\section*{Residual contamination from the wafer--getter mass balance}

A getter layer is a region of a wafer in which a dissolved metal has a lower standard chemical potential than it has in the bulk. We derive the concentration of metal that remains in the bulk once a closed wafer has come to equilibrium with one or two such layers. Equilibrium will fix the ratio of the concentrations in layer and bulk, and conservation of atoms will fix their scale. At each question marked \textbf{Predict}, write down an answer before reading on.

\subsection*{Step 1. Premises and conventions}

The wafer is a flat slab occupying $0\le x\le L$, and every quantity is uniform along its faces. A front layer of thickness $d_1$ and a back layer of thickness $d_2$ enclose a uniform bulk of thickness $W$:
\begin{equation}
L=W+d_1+d_2 .
\end{equation}
Thus $W$ is the thickness without the layers and $L$ that of the whole wafer. The concentration $c(x,t)$ is the number of metal atoms per unit volume, mobile and bound together. Amounts of metal are counted per unit area of wafer, and the flux $J$ is positive toward increasing $x$. We adopt four premises.

\textbf{P1, closed wafer.} No metal crosses the outer faces, so $J=0$ at $x=0$ and $x=L$. No metal precipitates, and none is stored at the faces or at the boundaries between layer and bulk.

\textbf{P2, fixed conditions.} The temperature $T$ is uniform and constant during the gettering anneal, and the thickness and doping of the layers do not change.

\textbf{P3, dilute solution.} The chemical potential per metal atom is
\begin{equation}\label{mu}
\mu=\mu^\circ(x)+k_BT\ln\frac{c}{c_{\rm ref}} ,
\end{equation}
where $k_B$ is Boltzmann's constant and $c_{\rm ref}$ a fixed reference concentration. The standard potential $\mu^\circ(x)$ is bounded, is independent of $c$, and has the value $\mu_b^\circ$ throughout the bulk.

\textbf{P4, diffusive transport.} The metal moves down the gradient of its chemical potential and obeys the continuity equation:
\begin{equation}\label{transport}
J=-\frac{Dc}{k_BT}\frac{\partial\mu}{\partial x},\qquad
\frac{\partial c}{\partial t}=-\frac{\partial J}{\partial x}.
\end{equation}
The diffusivity $D(x)$ has a positive lower bound. Where the properties of the material jump, $\mu$ and $J$ are continuous for $t>0$.

\subsection*{Step 2. The condition of equilibrium}

\textbf{Predict.} When the metal has stopped moving, is its concentration the same in layer and bulk? If not, what is the same?

Define the local segregation coefficient by
\begin{equation}\label{kdef}
k(x)=\exp\frac{\mu_b^\circ-\mu^\circ(x)}{k_BT}.
\end{equation}
With this convention $k=1$ in the bulk and $k>1$ in a getter layer. Solving for the standard potential gives $\mu^\circ=\mu_b^\circ-k_BT\ln k$. Insert this in Eq.~\eqref{mu} and combine the two logarithms:
\begin{equation}\label{udef}
\mu=\mu_b^\circ+k_BT\ln\frac{u}{c_{\rm ref}},\qquad u=\frac{c}{k}.
\end{equation}
All the dependence of $\mu$ on position now lies in $u$, so $u$ is continuous wherever $\mu$ is. Differentiation gives $\partial\mu/\partial x=(k_BT/u)\,\partial u/\partial x$. Since $c/u=k$, the flux in Eq.~\eqref{transport} becomes
\begin{equation}\label{flux}
J=-Dk\,\frac{\partial u}{\partial x}.
\end{equation}

In a stationary state $\partial c/\partial t=0$, so $J$ is independent of $x$. It vanishes at the faces by P1 and therefore vanishes throughout. Because $Dk$ is positive, Eq.~\eqref{flux} then makes $u$ constant in each region, and continuity makes it the same constant in all regions. Call this constant $C$. Then
\begin{equation}\label{equil}
c(x)=k(x)\,C .
\end{equation}
In the bulk $k=1$, so $C$ is the residual bulk concentration that we seek. The quantity shared by layer and bulk is $c/k$, and $k$ is the equilibrium ratio of the concentration in the layer to that in the bulk.

\subsection*{Step 3. Counting the atoms}

\textbf{Predict.} Equation~\eqref{equil} is stationary for any value of $C$. Which premise selects one value?

Let $M=\int_0^L c\,dx$ be the amount of metal in the wafer. Integrate the continuity equation across the slab. The contributions of the internal boundaries cancel because $J$ is continuous, and P1 removes those of the faces:
\begin{equation}
\frac{dM}{dt}=J(0,t)-J(L,t)=0 .
\end{equation}
The closed wafer thus keeps its initial amount $M$. Integrating Eq.~\eqref{equil} and solving for $C$ gives
\begin{equation}\label{master}
C=\frac{M}{\Lambda},\qquad \Lambda=\int_0^L k(x)\,dx .
\end{equation}
We call the length $\Lambda$ the capacity of the wafer. It is the thickness of plain bulk material that would hold the same amount of metal at the same chemical potential. By Eq.~\eqref{equil}, each region holds a share of the metal equal to its share of the integral $\Lambda$. The diffusivity does not appear in Eq.~\eqref{master}, and the initial distribution enters through its total $M$ alone.

\subsection*{Step 4. One initially clean layer}

Take a single uniform layer of thickness $d$ and coefficient $k$, so that $d_1=d$ and $d_2=0$. At $t=0$ let the bulk have the uniform concentration $C_0$ and let the layer contain no metal.

\textbf{Predict.} At fixed $W$, which lowers the residual concentration more, doubling $k$ or doubling $d$? Does the fraction of metal removed depend on $C_0$?

The initial amount is $C_0W$. At equilibrium the bulk holds $CW$, and the layer, at concentration $kC$, holds $kCd$. The balance reads
\begin{equation}
C_0W=CW+kCd .
\end{equation}
Take out the factor $C$ on the right and divide by $C_0(W+kd)$:
\begin{equation}\label{one}
\frac{C}{C_0}=\frac{W}{W+kd}=\frac{1}{1+kd/W}.
\end{equation}
The layer enters through the product $kd$, so doubling $k$ and doubling $d$ have the same effect. The right side does not contain $C_0$, because P3 makes $k$ independent of concentration.

Define the gettering strength $g=kd/W$. It equals $kCd/(CW)$, the amount in the layer divided by the amount in the bulk. The bulk keeps the fraction $1/(1+g)$ of the metal, and the layer takes the rest, $g/(1+g)$. Half of the metal is removed when $kd=W$. A large $k$ is therefore not sufficient for strong gettering: to take more than half of the metal, the layer needs a coefficient greater than the ratio of thicknesses $W/d$.

\subsection*{Step 5. Layers on both faces}

Now give the wafer two uniform, initially clean layers with coefficients $k_1$ and $k_2$, and write $g_1=k_1d_1/W$ and $g_2=k_2d_2/W$.

\textbf{Predict.} Acting alone, the layers would leave the fractions $1/(1+g_1)$ and $1/(1+g_2)$. Do they leave the product of these fractions when they act together?

By Step 2 there is a single value of $u$ across the wafer, so both layers are in equilibrium with the same bulk concentration $C$. Their concentrations are $k_1C$ and $k_2C$, and the balance is
\begin{equation}
C_0W=CW+k_1Cd_1+k_2Cd_2 .
\end{equation}
Solving as before gives the residual fraction $r$:
\begin{equation}\label{two}
\boxed{\,r=\frac{C}{C_0}=\frac{1}{1+(k_1d_1+k_2d_2)/W}\,}
\end{equation}
This is the central result. It holds at equilibrium under P1 to P4, for a bulk that starts at $C_0$ and layers that start clean. The two layers add their products $kd$, so that $r=1/(1+g_1+g_2)$, and the separate fractions do not multiply.

Dividing the one-layer result by the two-layer result shows that the second layer lowers the residual concentration by the factor
\begin{equation}\label{gain}
\frac{1+g_1+g_2}{1+g_1}=1+\frac{g_2}{1+g_1}.
\end{equation}
If $g_2\le g_1$, this factor is less than 2. For identical layers it approaches 2 as their strength grows without bound.

The product of the fractions belongs to a different procedure. Bring the bulk to equilibrium with the first layer, remove that layer together with its metal, and then supply the clean second layer to the same bulk. Equation~\eqref{one} applies twice and leaves the fraction
\begin{equation}
\frac{1}{(1+g_1)(1+g_2)}=\frac{1}{1+g_1+g_2+g_1g_2}.
\end{equation}
The extra term $g_1g_2$ makes this smaller than $r$. Had the first layer stayed in place, its content $k_1d_1C$ would have fallen as the second layer lowered $C$, and it would have returned metal to the bulk.

Two layers acting together are compared in the figure with one layer alone and with two used in succession, for identical, initially clean layers of strength $g_1=g_2=g$. For $g\ll1$ the two procedures leave nearly the same residual fraction, but they separate as $g$ approaches and passes 1. For strong layers the pair acting together runs parallel to the single layer, falling as $1/g$ and lower only by a factor that approaches 2, whereas the fraction left by successive use falls as $1/g^2$.

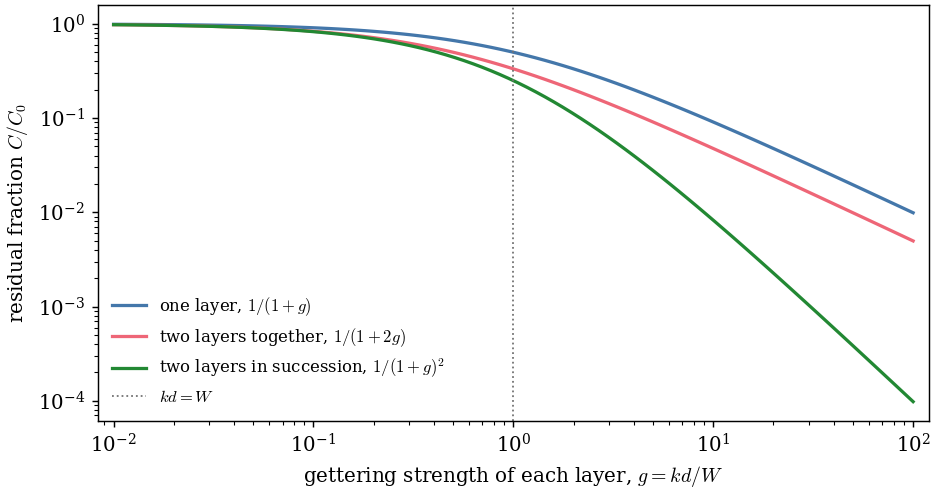

\subsection*{Step 6. Layers that start contaminated}

A layer made by doping the outer part of a uniformly contaminated wafer, with no metal gained or lost, does not start clean. For this case take $c=C_0$ over the whole thickness $L$.

\textbf{Predict.} Put $k_1=k_2=1$, so that the layers have no preference for the metal. What does Eq.~\eqref{two} give, and what should a uniformly contaminated wafer give?

Equation~\eqref{two} gives $W/L$, which is less than 1 because the metal spreads into clean material. A uniformly contaminated wafer with $k=1$ everywhere already satisfies Eq.~\eqref{equil} and must stay at $C_0$. To obtain its formula, use Eq.~\eqref{master} with $M=C_0L$. Substituting $W=L-d_1-d_2$ in the capacity gives
\begin{equation}
\Lambda=W+k_1d_1+k_2d_2=L+(k_1-1)d_1+(k_2-1)d_2 ,
\end{equation}
and the residual fraction $r_u$ for the uniform start is
\begin{equation}\label{uniform}
r_u=\frac{L}{\Lambda}=\frac{1}{1+[(k_1-1)d_1+(k_2-1)d_2]/L}.
\end{equation}
This equals 1 when $k_1=k_2=1$, as required. Since $r=W/\Lambda$, the two starting conditions are related by
\begin{equation}\label{ratio}
\frac{r_u}{r}=\frac{L}{W}=1+\frac{d_1+d_2}{W},
\end{equation}
whatever the segregation coefficients are.

\subsection*{Step 7. Diffused layers}

In a diffused layer the dopant concentration $N(x)$ varies with depth, and $k$ may vary with it. Equation~\eqref{master} already allows for this. If $k_i$ now denotes the mean over layer $i$,
\begin{equation}\label{mean}
k_id_i=\int_{\text{layer }i}k(x)\,dx ,
\end{equation}
the capacity is still $W+k_1d_1+k_2d_2$, and Eqs.~\eqref{two} and~\eqref{uniform} stand unchanged.

To connect $k$ with $N$ we adopt a trapping model. The dopant is confined to the layers, and each dopant atom is a fixed site that can bind one metal atom. Bound metal, of concentration $c_t$, does not move. Mobile metal, of concentration $c_m$, is neutral and dilute, with the same standard potential $\mu_b^\circ$ and the same diffusivity $D_m$ everywhere. Binding and release are in local equilibrium, so the law of mass action gives
\begin{equation}\label{action}
c_t=Kc_m(N-c_t),\qquad\text{that is,}\qquad c_t=\frac{KNc_m}{1+Kc_m}.
\end{equation}
The binding constant $K$ has the dimension of a volume and is fixed at the anneal temperature. We take the dilute form $c_t=KNc_m$, which drops $Kc_m$ from the denominator, and bound the resulting error at the end of this step.

\textbf{Predict.} A predeposition introduces a dopant dose $Q$ per unit area. A drive-in, completed before the gettering anneal, spreads it deeper without loss and lowers its peak. Does the drive-in change the capacity of the wafer?

The total concentration is $c=c_m+c_t=(1+KN)c_m$. In local equilibrium all the metal has the chemical potential of the mobile form, $\mu_b^\circ+k_BT\ln(c_m/c_{\rm ref})$, and the flux is $-D_m\,\partial c_m/\partial x$. Comparison with Eqs.~\eqref{udef} and~\eqref{flux} identifies
\begin{equation}\label{trap}
u=c_m,\qquad k(x)=1+KN(x),\qquad Dk=D_m .
\end{equation}
The dilute trapping model therefore satisfies P3 and P4. Let $Q_i$ be the integral of $N$ over layer $i$. Equation~\eqref{mean} then gives
\begin{equation}\label{dose}
k_id_i=d_i+KQ_i,\qquad \Lambda=L+K(Q_1+Q_2).
\end{equation}
The shape of the profile has dropped out. A flat profile $N=Q/d$ and a triangular one $N=(2Q/d)(1-x/d)$, for instance, both give $d+KQ$. A drive-in that conserves the dose leaves $\Lambda$ unchanged, and so leaves $C$ unchanged for a given amount of metal.

To bound the error of the dilute form, keep the full Eq.~\eqref{action}. Zero flux still requires a uniform $c_m$, which we call $C_s$. With $Q=Q_1+Q_2$, integration across the wafer gives
\begin{equation}
M=C_s\left(L+\frac{KQ}{1+KC_s}\right).
\end{equation}
The bracket lies between $\Lambda/(1+KC_s)$ and $\Lambda$, so $C\le C_s\le C(1+KC_s)$, where $C=M/\Lambda$. The bracket is also at least $L$, so $C_s\le M/L\le C_0$ for either starting condition. Together these inequalities give
\begin{equation}\label{sat}
0\le\frac{C_s}{C}-1\le KC_0 .
\end{equation}
Filling of the sites raises the residual concentration by a relative amount no greater than $KC_0$.

\subsection*{Step 8. Reaching equilibrium}

\textbf{Predict.} The diffusivity is absent from the final state. Does the wafer reach that state, and which quantities can set a sufficient annealing time?

We return to P1 to P4 and measure the distance from equilibrium by
\begin{equation}
V(t)=\int_0^L k\,(u-C)^2\,dx .
\end{equation}
This is non-negative and vanishes in the state of Eq.~\eqref{equil}. Since $k$ does not depend on time, the continuity equation reads $k\,\partial u/\partial t=-\partial J/\partial x$. Differentiate $V$, integrate by parts and use Eq.~\eqref{flux}:
\begin{equation}\label{decay}
\frac{dV}{dt}=-2\int_0^L(u-C)\frac{\partial J}{\partial x}\,dx
=-2\int_0^L Dk\left(\frac{\partial u}{\partial x}\right)^2dx .
\end{equation}
The boundary terms vanish at the faces by P1 and cancel at internal boundaries because $u$ and $J$ are continuous.

Next we compare the last integral with $V$ itself. Conservation gives $\int_0^L k(u-C)\,dx=M-C\Lambda=0$. As $k$ is positive and $u$ is continuous, $u$ equals $C$ at some point $x_0$. Write $u-C$ as the integral of the gradient from $x_0$ to $x$, an interval no longer than $L$. The Cauchy--Schwarz inequality then yields
\begin{equation}
(u-C)^2\le L\int_0^L\left(\frac{\partial u}{\partial x}\right)^2dx .
\end{equation}
Multiplying by $k$ and integrating shows that $V$ is at most $\Lambda L$ times the integral on the right. Let $B$ be the greatest lower bound of $Dk$; in the trapping model $B=D_m$. Equation~\eqref{decay} becomes
\begin{equation}\label{tau}
\frac{dV}{dt}\le-\frac{2V}{\tau},\qquad \tau=\frac{\Lambda L}{B}.
\end{equation}
Hence $Ve^{2t/\tau}$ cannot increase, and $V(t)\le V(0)e^{-2t/\tau}$. The wafer does approach the state fixed by the mass balance.

For initially clean layers, $u$ starts at $C_0$ in the bulk and at zero in the layers. Using $\Lambda C=WC_0$, we find
\begin{equation}
V(0)=W(C_0-C)^2+(\Lambda-W)C^2=WC_0^2(1-r).
\end{equation}
Let $\bar c(t)$ be the mean concentration in the bulk. There $k=1$, so the Cauchy--Schwarz inequality applied to the bulk gives $W(\bar c-C)^2\le V$. Taking the square root and dividing by $C=rC_0$,
\begin{equation}
\frac{|\bar c-C|}{C}\le\frac{\sqrt{1-r}}{r}\,e^{-t/\tau}.
\end{equation}
The mean bulk concentration is therefore within a relative tolerance $\varepsilon$ of its final value at all positive times beyond
\begin{equation}\label{time}
t_\varepsilon=\tau\ln\frac{\sqrt{1-r}}{\varepsilon r}.
\end{equation}
Because it comes from an upper bound on the deviation, $t_\varepsilon$ is a sufficient annealing time.

\subsection*{Step 9. Numerical illustration: nickel and two boron-diffused layers}

Consider a silicon wafer of total thickness $L=300\,\mu\mathrm{m}$. Its front face carries a boron dose $Q_1=4 \times 10^{15}\,\mathrm{cm^{-2}}$ within a depth $d_1=3\,\mu\mathrm{m}$, and its back face a dose $Q_2=2 \times 10^{15}\,\mathrm{cm^{-2}}$ within $d_2=2\,\mu\mathrm{m}$. The bulk, of thickness $W=295\,\mu\mathrm{m}$, starts with nickel at $C_0=10^{12}\,\mathrm{cm^{-3}}$, and the layers start clean.

We describe the nickel by the trapping model of Step 7, with an assumed binding constant $K=10^{-16}\,\mathrm{cm^3}$ and an assumed mobile diffusivity $D_m=2 \times 10^{-5}\,\mathrm{cm^2/s}$ at the anneal temperature. The results below belong to this model and are not measured properties of nickel in silicon.

Equation~\eqref{dose} gives the products
\begin{equation}
k_1d_1=4003\,\mu\mathrm{m},\qquad k_2d_2=2002\,\mu\mathrm{m}.
\end{equation}
The mean segregation coefficients are thus $k_1=1334$ and $k_2=1001$, the strengths are $g_1=13.57$ and $g_2=6.79$, and the capacity is $\Lambda=6300\,\mu\mathrm{m}$.

\textbf{Predict.} By Eq.~\eqref{one}, the front layer alone would leave the fraction $0.0686$ of the nickel in the bulk. Will the back layer halve it?

It will not, because $g_2<g_1$. Equation~\eqref{gain} gives a reduction by the factor $1.47$, and Eq.~\eqref{two} gives
\begin{equation}
r=\frac{1}{1+g_1+g_2}=0.0468,\qquad C=4.68 \times 10^{10}\,\mathrm{cm^{-3}}.
\end{equation}
The nickel is shared in proportion to the capacities: $63.5\,\%$ lies in the front layer, $31.8\,\%$ in the back layer and $4.68\,\%$ in the bulk. Had the layers also started at $C_0$, Eq.~\eqref{ratio} would raise the result by the factor $1.017$, to $r_u=0.0476$.

By Eq.~\eqref{sat}, filling of the boron sites changes $C$ by a relative amount of at most $KC_0=1.0 \times 10^{-4}$. Equation~\eqref{tau} gives $\tau=945\,\mathrm{s}$, and for a tolerance $\varepsilon=0.01$ Eq.~\eqref{time} gives $t_\varepsilon=7220\,\mathrm{s}$. After an anneal at least this long, the mean nickel concentration in the bulk of the model wafer has fallen from $10^{12}\,\mathrm{cm^{-3}}$ to within that tolerance of $4.68 \times 10^{10}\,\mathrm{cm^{-3}}$.